# Reading initial content and interdiffusivity from a fading dot core

I want two numbers for a Ge-rich dot buried in Si: its initial Ge fraction $c_0$ and the interdiffusivity $D$ at the capping temperature of 600 °C. What I have is the Ge fraction at the dot centre after three holding times, and the initial dot radius.

## Data and premises

The readings below are made for the exercise and rounded as data are. The uncertainties are standard deviations that include the rounding, and I take all errors as independent.

| Sample | Time $t$ (s) | Central Ge fraction $c$ | Standard deviation |
|---|---|---|---|
| 1 | 300 | 0.610 | 0.010 |
| 2 | 1200 | 0.165 | 0.005 |
| 3 | 4800 | 0.027 | 0.003 |

The initial radius is $R=$ 5.0 nm with standard deviation 0.2 nm, common to the three samples.

My model has these premises:

- At $t=0$ the dot is a fully buried sphere of uniform Ge fraction $c_0$, and the surrounding Si contains no Ge.
- Substrate and cap together form an infinite matrix.
- $D$ is constant in space, time and composition, and strain does not alter the flux.
- The samples share $c_0$, $R$ and $D$, and cooling stops the diffusion at the listed times.

Samples 1 and 2 will fix the parameters. I keep sample 3 back as a check.

## The forward model

The Ge fraction obeys $\partial c/\partial t=D\nabla^2c$. A unit amount released at a point spreads as

$$G(r,t)=\frac{e^{-r^2/(4Dt)}}{(4\pi Dt)^{3/2}} .$$

The equation is linear, so the central fraction is the sum of what arrives from every shell of the initial sphere:

$$c(0,t)=c_0\int_0^R4\pi r^2G(r,t)\,dr .$$

With $x=r/(2\sqrt{Dt})$ and $u=R/(2\sqrt{Dt})$ this becomes

$$c(0,t)=c_0F(u),\qquad F(u)=\frac{4}{\sqrt\pi}\int_0^u x^2e^{-x^2}dx .$$

Integrating by parts, with $x e^{-x^2}$ as the derivative of $-e^{-x^2}/2$, I get

$$F(u)=\operatorname{erf}(u)-\frac{2u}{\sqrt\pi}e^{-u^2}.$$

For small $u$ the integrand is $x^2$ to leading order, so $F\to4u^3/(3\sqrt\pi)$ and

$$c(0,t)\to\frac{c_0R^3}{6\sqrt\pi\,(Dt)^{3/2}} .$$

The late fading therefore goes as $t^{-3/2}$.

One thing is clear before I fit anything. $R$ and $D$ enter through $R^2/D$, so central readings cannot separate them. The independent radius measurement is what turns $R^2/D$ into $D$.

## Can two readings give one answer?

The second time is four times the first, so $u_2=u_1/2$. Dividing the readings removes $c_0$:

$$\frac{c_1}{c_2}=\rho(u_1),\qquad \rho(u)=\frac{F(u)}{F(u/2)} .$$

To see whether this has one root, I define the logarithmic slope

$$g(u)=\frac{d\ln F}{d\ln u}=\frac{4u^3e^{-u^2}}{\sqrt\pi\,F(u)} .$$

Substituting $x=us$ in the integral for $F$ gives

$$g(u)=\left[\int_0^1s^2e^{u^2(1-s^2)}ds\right]^{-1}.$$

The integrand grows with $u$ for every $s$ between 0 and 1. Hence $g$ falls strictly, starting from 3 at $u=0$. Then

$$\frac{d\ln\rho}{d\ln u}=g(u)-g(u/2)<0 ,$$

and $\rho$ falls strictly from 8 at $u\to0$ to 1 at $u\to\infty$. Any measured ratio between 1 and 8 gives exactly one $u_1$. Mine is 3.70, so the inversion is unique.

## Inversion

Solving $\rho(u_1)=c_1/c_2$ numerically gives $u_1=$ 1.42. The parameters follow from

$$c_0=\frac{c_1}{F(u_1)},\qquad D=\frac{R^2}{4u_1^2t_1}.$$

I find $F(u_1)=$ 0.742, hence $c_0=$ 0.822 and $D=$ 0.0103 nm²/s.

## How the data errors carry through

Write $g_i=g(u_i)$ and $\Delta=g_2-g_1$, which is positive because $g$ falls with $u$. A relative change of $u_1$ changes $u_2$ by the same relative amount. To first order,

$$\delta\ln c_1=\delta\ln c_0+g_1\,\delta\ln u_1,$$

$$\delta\ln c_2=\delta\ln c_0+g_2\,\delta\ln u_1 .$$

Subtracting gives the first result below, and eliminating $\delta\ln u_1$ gives the second:

$$\delta\ln u_1=\frac{\delta\ln c_2-\delta\ln c_1}{\Delta},$$

$$\delta\ln c_0=\frac{g_2\,\delta\ln c_1-g_1\,\delta\ln c_2}{\Delta}.$$

Since $D\propto R^2/u_1^2$ at fixed $t_1$,

$$\delta\ln D=2\,\delta\ln R+\frac{2(\delta\ln c_1-\delta\ln c_2)}{\Delta}.$$

Let $s_i=\sigma_i/c_i$ and $s_R=\sigma_R/R$ be the relative standard deviations. Independent errors add in quadrature:

$$\frac{\sigma_{c_0}}{c_0}=\frac{\sqrt{g_2^2s_1^2+g_1^2s_2^2}}{\Delta},$$

$$\frac{\sigma_D}{D}=2\sqrt{s_R^2+\frac{s_1^2+s_2^2}{\Delta^2}} .$$

Here $g_1=$ 1.16, $g_2=$ 2.43 and $\Delta=$ 1.27. My estimates are

- **initial Ge fraction:** $c_0=$ 0.822 ± 0.034;
- **interdiffusivity:** $D=$ 0.0103 ± 0.0010 nm²/s.

The radius alone contributes 8.0 % to the relative error of $D$, and the two compositions together contribute 5.4 %. The radius is the larger source, so it is the first measurement I would improve for $D$. It does not enter $c_0$ at all.

## Check against the third sample

The third time is sixteen times the first, so $u_3=u_1/4$. The fitted model predicts $c_3=c_0F(u_3)$. Its error must include the shared errors of $c_0$ and $u_1$, so I insert their expressions before adding in quadrature:

$$\delta\ln c_3^{\rm pred}=\frac{(g_2-g_3)\,\delta\ln c_1+(g_3-g_1)\,\delta\ln c_2}{\Delta}.$$

The prediction is 0.0257 ± 0.0010, against the reading 0.027 ± 0.003. The difference is 0.42 combined standard deviations, so the reserved reading agrees with the model within one.

The local fading exponent is $d\ln c/d\ln t=-g/2$, because $u\propto t^{-1/2}$. At sample 3 it is −1.43, still weaker in magnitude than the limiting $3/2$.

The fitted curve falls gently at first, then steepens and approaches the $t^{-3/2}$ line from below, with the reserved reading close to both. Plotted is the central Ge fraction against holding time for $c_0=$ 0.822, $R=$ 5.0 nm and $D=$ 0.0103 nm²/s, together with its late-time law and the three readings.

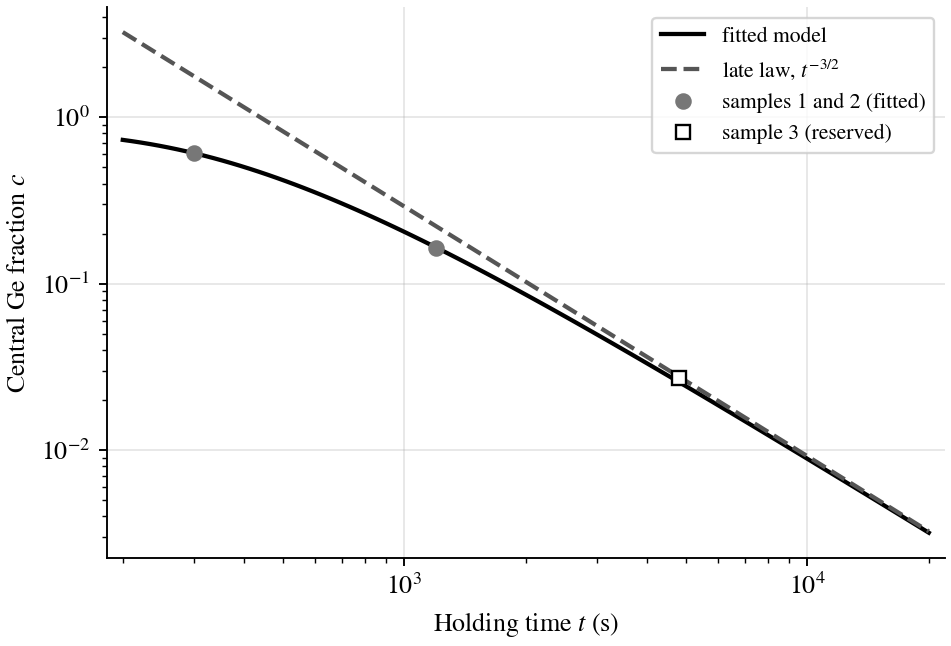

## Why I need the early sample

Could I have used samples 2 and 3 instead? Their times also differ by a factor of four, so the same formulas hold with every index raised by one. The factor that converts composition errors into an error of $\ln u$ is $1/\Delta$. It is 0.787 for samples 1 and 2, but 2.38 for samples 2 and 3.

The small-$u$ expansion explains the rise. Expanding the exponential in the integral for $1/g$ gives

$$\frac1g=\frac13+\frac{2u^2}{15}+O(u^4),\qquad g=3-\frac{6u^2}{5}+O(u^4).$$

For a pair at $u$ and $u/2$,

$$\Delta=g(u/2)-g(u)=\frac{9u^2}{10}+O(u^4).$$

Thus $1/\Delta$ grows in proportion to time at late times. Both readings then follow the $t^{-3/2}$ law, whose amplitude contains the single combination $c_0(R^2/D)^{3/2}$. A higher initial content and a faster interdiffusion can compensate each other there. The early reading breaks that compensation, and with it the pair determines both parameters.